# Mobility or saturation velocity: which raises $f_T$ more at a given gate length

For a field-effect transistor with gate capacitance $C_g$ per area and transconductance $g_m$ per width, the intrinsic cutoff frequency is $f_T = g_m/(2\pi C_g L)$. Multiplying by the gate length $L$ leaves $g_m/C_g$, a velocity, divided by $2\pi$. The figure therefore shows how fast added gate charge is turned into added current.

In saturation, carriers leave the channel at velocity $v_s$, with the charge that remains at the drain end:

$$I/W = C_g v_s\,(V - V_{Dsat}),$$

where $I/W$ is the current per gate width, $V$ the gate overdrive and $V_{Dsat}$ the channel voltage at saturation. Differentiating with respect to $V$ gives

$$2\pi f_T L = v_s\left(1 - \frac{dV_{Dsat}}{dV}\right).$$

The derivative is the share of each added gate millivolt that goes into a higher saturation voltage instead of into exit charge. For the velocity–field law $v = \mu E/(1+\mu E/v_s)$, with mobility $\mu$ and field $E$, that share is $1/\sqrt{1 + 2\mu V/(v_s L)}$. It tends to one in a long channel and to zero in a short one, which produces the two asymptotes.

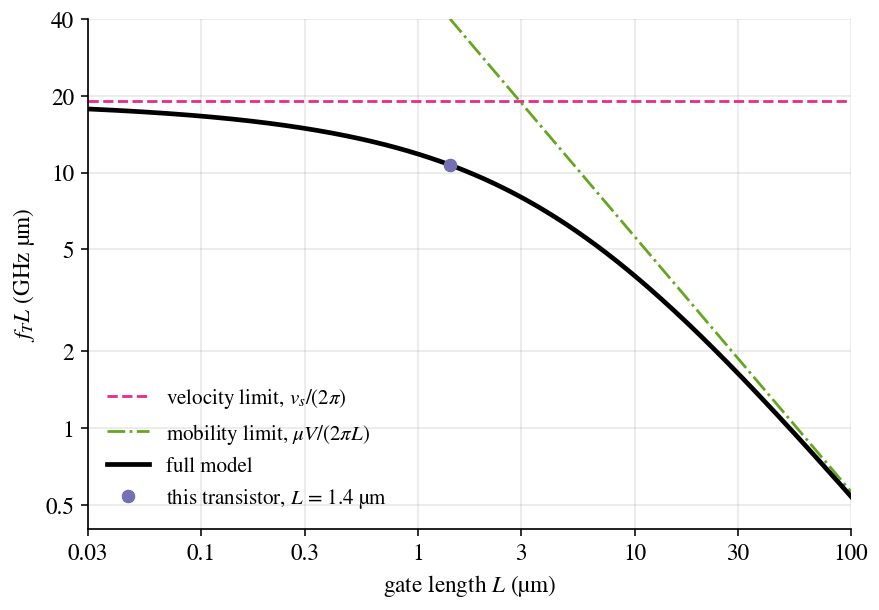

The curve is a model with parameters close to those of AlGaN/GaN at 400 K. Overdrive, $\mu$ and $v_s$ are held fixed along it, and short-channel electrostatics is left out, which matters most at the left edge.

Now compare two improvements of equal percentage at fixed $L$. Mobility and length enter the share only as $\mu/L$, so the downward log-log slope of the black curve, $p$, is also the exponent of $\mu$ in $f_T$. Dimensional consistency leaves $1-p$ for $v_s$. **The steepness of the curve is the exchange rate between the two options.**

They pay equally where $p = 1/2$, that is, where the ordinate halves while $L$ quadruples. Read the lengths at which the black curve passes 10 and 5 GHz µm: their ratio is very nearly four, and their geometric mean locates the balance point. Exactly, it lies at 1.24 times the length where the two broken lines cross.

- **Long of that point, mobility is the better investment.** The curve steepens towards the green line, where $v_s$ drops out.
- **Short of it, saturation velocity is.** The curve flattens towards the magenta line, where $\mu$ drops out.

For any single device, the height is enough. With $r$ the ratio of the black curve to the magenta line,

$$p = \tfrac12(1-r)(2-r).$$

The marked transistor has $r \approx 10.7/19.1 = 0.56$, so $p \approx 0.32$. A small gain in $v_s$ is worth about twice the same percentage gain in $\mu$, although the device still falls well short of its velocity limit.